# Rabi chevron of a linearly driven spin

**Lecturer:** The result to derive is the flip probability of an electron spin in a static field $B_0$ along $z$, driven by a field $B_1\cos\omega t$ along $x$. With

$$
\omega_0=\frac{g\mu_B B_0}{\hbar},\qquad W=\frac{g\mu_B B_1}{2\hbar},\qquad \Delta=\omega-\omega_0,\qquad \Omega=\sqrt{W^2+\Delta^2},
$$

the rotating-wave approximation gives

$$
P(t)=\frac{W^2}{W^2+\Delta^2}\,\sin^2\!\left(\frac{\sqrt{W^2+\Delta^2}\;t}{2}\right).
$$

The premises are these:

1. The electron stays in one orbital and one valley state, so the spin is the entire system.
2. The $g$-factor is a positive scalar, and $B_0$, $B_1$ and $\omega$ are positive.
3. The drive is a classical field, switched on at $t=0$ with constant amplitude.
4. There is no relaxation, no dephasing and no nuclear field.
5. The spin starts in $|{\downarrow}\rangle$, and $P(t)$ is the probability of finding $|{\uparrow}\rangle$.

## The Hamiltonian

**Student:** Before you go on, which state is the ground state? The electron's charge is negative, and I don't want a sign to slip in there.

**Lecturer:** The magnetic moment of the electron is $-g\mu_B\mathbf S/\hbar$ with $g>0$, and the energy of a moment in a field is minus their scalar product. The two minus signs cancel. With $\mathbf S=\hbar\boldsymbol\sigma/2$,

$$
H(t)=\frac{g\mu_B}{2}\left(B_0\sigma_z+B_1\cos\omega t\;\sigma_x\right)
=\frac{\hbar\omega_0}{2}\sigma_z+\hbar W\cos\omega t\;\sigma_x .
$$

The state $|{\uparrow}\rangle$, with $\sigma_z=+1$, lies $\hbar\omega_0$ above $|{\downarrow}\rangle$. The flip from down to up therefore absorbs energy.

**Student:** Your coupling is $\hbar W\cos\omega t$, while the static term carries a factor one half. So why define $W$ with a 2 in the denominator?

**Lecturer:** The second form follows from the definition, since $g\mu_BB_1/2=\hbar W$. The rotating frame will show that half of the linear field acts steadily on the spin, and $W$ is then the angular frequency of the flipping on resonance.

## The rotating frame

**Lecturer:** Write the state as $|\psi(t)\rangle=R(t)|\phi(t)\rangle$ with

$$
R(t)=e^{-i\omega t\sigma_z/2}.
$$

Insert this into $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$. The product rule gives

$$
i\hbar\dot R|\phi\rangle+i\hbar R\,\partial_t|\phi\rangle=HR|\phi\rangle .
$$

Multiply from the left by $R^\dagger$ and solve for the derivative of $|\phi\rangle$:

$$
i\hbar\,\partial_t|\phi\rangle=H'|\phi\rangle,\qquad H'=R^\dagger HR-i\hbar R^\dagger\dot R .
$$

Since $\dot R=-\tfrac{i\omega}{2}\sigma_zR$, and $R$ commutes with $\sigma_z$, the last term is $-\hbar\omega\sigma_z/2$.

**Student:** And the transverse term? Conjugating $\sigma_x$ could produce either sign of $\sigma_y$.

**Lecturer:** The anticommutation of $\sigma_x$ and $\sigma_z$ settles it. Moving $\sigma_x$ to the left through the exponential reverses the exponent, so

$$
R^\dagger\sigma_xR=\sigma_xe^{-i\omega t\sigma_z}
=\sigma_x\cos\omega t-i\sigma_x\sigma_z\sin\omega t .
$$

With $\sigma_x\sigma_z=-i\sigma_y$ this becomes

$$
R^\dagger\sigma_xR=\sigma_x\cos\omega t-\sigma_y\sin\omega t .
$$

Now multiply by the $\cos\omega t$ of the drive and use $2\cos^2\omega t=1+\cos2\omega t$ and $2\sin\omega t\cos\omega t=\sin2\omega t$. The transformed Hamiltonian is

$$
H'=-\frac{\hbar\Delta}{2}\sigma_z+\frac{\hbar W}{2}\sigma_x+V(t),
$$

$$
V(t)=\frac{\hbar W}{2}\left(\cos2\omega t\;\sigma_x-\sin2\omega t\;\sigma_y\right).
$$

No approximation has entered so far. The linear drive has split into a static part and a part that rotates at $2\omega$, each with coefficient $\hbar W/2$.

## Dropping the rotating term

**Student:** Here I object. The approximation deletes $V$, but $V$ is as large as the term you keep. Saying that it oscillates isn't a proof.

**Lecturer:** Then let us bound the error. Call the static part $H_r=\hbar A$, with

$$
A=\tfrac12\left(W\sigma_x-\Delta\sigma_z\right),
$$

and set $v=V/\hbar$. Let $U'(t)$ be the propagator of the full $H'$. Consider $G(s)=e^{-iA(t-s)}U'(s)$, which equals $e^{-iAt}$ at $s=0$ and $U'(t)$ at $s=t$. Its derivative contains $iA-i(A+v)=-iv$, so

$$
U'(t)-e^{-iAt}=-i\int_0^t e^{-iA(t-s)}\,v(s)\,U'(s)\,ds .
$$

The oscillation enters through the integral of $v$:

$$
K(t)=\int_0^t v(s)\,ds=\frac{W}{4\omega}\left[\sin2\omega t\;\sigma_x-(1-\cos2\omega t)\,\sigma_y\right].
$$

Squaring removes the cross terms, because $\sigma_x$ and $\sigma_y$ anticommute:

$$
K^2=\left(\frac{W\sin\omega t}{2\omega}\right)^2\mathbb 1,
\qquad\text{hence}\qquad \|K\|\le\frac{W}{2\omega}.
$$

Here $\|\cdot\|$ is the operator norm, and a Hermitian matrix with square $c^2\mathbb 1$ has norm $|c|$.

**Student:** So $K$ is small when $\omega$ is large. But the integral contains $v$, not $K$.

**Lecturer:** Integrate by parts, with $v=dK/ds$ and $K(0)=0$:

$$
U'(t)-e^{-iAt}=-iK(t)U'(t)-\int_0^t e^{-iA(t-s)}\left[AK-K(A+v)\right]U'(s)\,ds .
$$

The propagators are unitary and have norm 1. The same squaring rule gives $\|A\|=\Omega/2$ and $\|v\|=W/2$. The triangle inequality then yields

$$
\left\|U'(t)-e^{-iAt}\right\|\le\delta,\qquad
\delta=\frac{W}{2\omega}\left[1+t\left(\Omega+\frac W2\right)\right].
$$

**Student:** That compares propagators. I want to know about the probability.

**Lecturer:** Let $a$ and $b$ be the full and approximate amplitudes for the flip. They differ by at most $\delta$, and neither exceeds 1 in modulus. Therefore

$$
\left||a|^2-|b|^2\right|=\left||a|-|b|\right|\left(|a|+|b|\right)\le2\delta .
$$

The approximation is justified whenever

$$
2\delta=\frac{W}{\omega}\left[1+t\left(\Omega+\frac W2\right)\right]\ll1 .
$$

This condition limits the drive strength, the detuning and the pulse length together.

**Student:** You chose the sense of rotation. Had you rotated the other way, you would also have found a static $\hbar W\sigma_x/2$ and something at $2\omega$. Why not drop that something?

**Lecturer:** Replacing $\omega$ by $-\omega$ in $R$ changes the longitudinal term to $\hbar(\omega_0+\omega)\sigma_z/2$. In the bound, $\Omega$ is then replaced by $\sqrt{W^2+(\omega_0+\omega)^2}$, which is larger than $\omega$. The bound on the probability error would exceed $Wt$, which equals $\pi$ at $t=\pi/W$. It would guarantee nothing there, so the argument supports dropping the rotating term in the first frame and gives no support for doing so in the second.

## Solving the static problem

**Lecturer:** What remains is a constant Hamiltonian, $H_r=\hbar A$. Its square follows from the anticommutation of $\sigma_x$ and $\sigma_z$:

$$
A^2=\frac{W^2+\Delta^2}{4}\,\mathbb 1=\frac{\Omega^2}{4}\,\mathbb 1 .
$$

In the power series of $e^{-iAt}$, the even powers are therefore multiples of $\mathbb 1$ and the odd powers are multiples of $A$. They sum to a cosine and a sine:

$$
e^{-iAt}=\cos\frac{\Omega t}{2}\,\mathbb 1-i\,\frac{W\sigma_x-\Delta\sigma_z}{\Omega}\,\sin\frac{\Omega t}{2}.
$$

Between $|{\downarrow}\rangle$ and $|{\uparrow}\rangle$, both $\mathbb 1$ and $\sigma_z$ have zero matrix element, while $\sigma_x$ has matrix element 1. Hence

$$
\langle{\uparrow}|e^{-iAt}|{\downarrow}\rangle=-i\,\frac{W}{\Omega}\,\sin\frac{\Omega t}{2}.
$$

**Student:** That is an amplitude in the rotating frame. The detector sits in the laboratory.

**Lecturer:** At $t=0$ we have $R=\mathbb 1$, so the initial state is the same in both frames. At time $t$, going back to the laboratory multiplies the up amplitude by $e^{-i\omega t/2}$. This phase has modulus 1 and leaves the probability unchanged:

$$
\boxed{P(t)=\frac{W^2}{W^2+\Delta^2}\,\sin^2\!\left(\frac{\sqrt{W^2+\Delta^2}\;t}{2}\right)}
$$

**Student:** You also started the drive at the crest of a cosine. What if it is $\cos(\omega t+\varphi)$?

**Lecturer:** Use $R=e^{-i(\omega t+\varphi)\sigma_z/2}$. The static part of $H'$ is unchanged, because $\dot R$ has the same form and the product of cosines again averages to one half. At $t=0$ the new $R$ multiplies $|{\downarrow}\rangle$ by a phase. Thus $P(t)$ in the rotating-wave approximation doesn't depend on $\varphi$.

## Reading the chevron

**Student:** Where is the chevron in this? I see a sine squared with a prefactor.

**Lecturer:** Plot $P$ with detuning $\Delta$ across and pulse length $t$ upwards. At fixed $\Delta$ the maxima in time occur where the sine is $\pm1$:

$$
t_n=\frac{(2n-1)\pi}{\sqrt{W^2+\Delta^2}},\qquad n=1,2,3,\dots
$$

Each ridge is highest on the time axis at $\Delta=0$ and bends down symmetrically on both sides. The height of $P$ along a ridge is $W^2/(W^2+\Delta^2)$, which falls to one half at $\Delta=\pm W$. These nested, fading arches form the chevron.

**Student:** Then a short pulse should be able to tell me whether I'm on resonance, provided I measure often enough.

**Lecturer:** Look at the start of the curve. For small $\Omega t$ the sine equals its argument to leading order, and $\Omega$ cancels:

$$
P(t)\simeq\frac{W^2t^2}{4}.
$$

The leading term contains no detuning. Information about $\Delta$ enters through the higher orders in $\Omega t$.

**Student:** And if I fix the pulse at the length that flips the spin completely on resonance?

**Lecturer:** That length is $t_\pi=\pi/W$. Away from resonance, $P$ vanishes when $\Omega t_\pi/2=m\pi$ with a positive integer $m$, so $\Omega=2mW$ and

$$
\Delta=\pm W\sqrt{4m^2-1}.
$$

The zeros nearest to resonance lie at $\Delta=\pm\sqrt3\,W$.

## Numerical illustration

**Student:** Put numbers in for an electron in a $^{28}$Si MOS dot at 1.4 T.

**Lecturer:** Take a model of that dot with an assumed $g=$ 2 and an assumed drive amplitude $B_1=$ 0.1 mT. The results belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Resonance frequency | $\omega_0/2\pi$ | 39.19 GHz |
| Flipping frequency on resonance | $W/2\pi$ | 1.40 MHz |
| Pulse length for a full flip | $t_\pi=\pi/W$ | 357 ns |
| Nearest zeros at this pulse length | $\pm\sqrt3\,W/2\pi$ | ±2.42 MHz |

**Student:** Suppose my generator is set 1 MHz above resonance and I still apply the pulse of length $t_\pi$.

**Lecturer:** Then $\Delta/2\pi=$ 1 MHz and $\Omega/2\pi=$ 1.72 MHz. The prefactor is $W^2/\Omega^2=$ 0.662, the squared sine is 0.876, and their product is

$$
P(t_\pi)=0.580.
$$

For this detuned pulse, the bound $2\delta$ on the error from dropping $V$ is 2.3 × 10⁻⁴. The detuning has thus lowered the flip probability from 1 to 0.580 within the rotating-wave approximation, and the omitted term can't account for a drop of that size.

The flip probability falls from 1 on resonance to zero at $\Delta/2\pi=\pm$2.42 MHz, and lower side maxima follow farther out. The curves show $P(t_\pi)$ in the rotating-wave approximation and its prefactor $W^2/\Omega^2$ against detuning, with $g=$ 2, $B_1=$ 0.1 mT and the pulse length held at 357 ns. The vertical line marks your generator setting, 1 MHz above resonance, where $P(t_\pi)$ lies below the prefactor because the pulse no longer ends at a maximum in time.

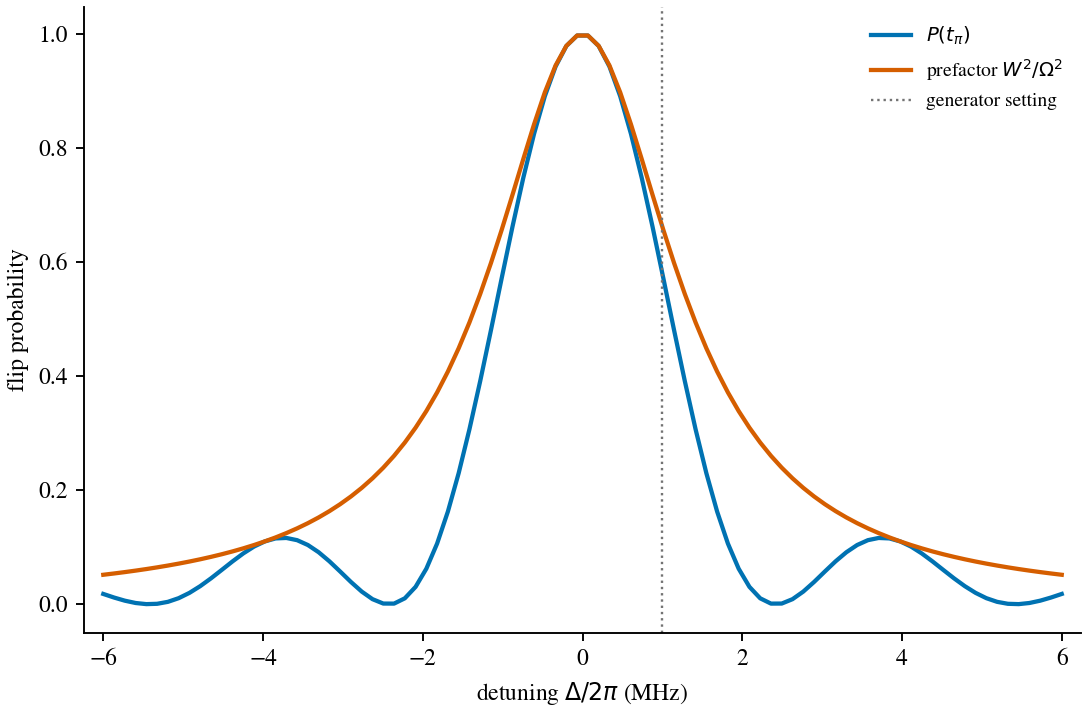

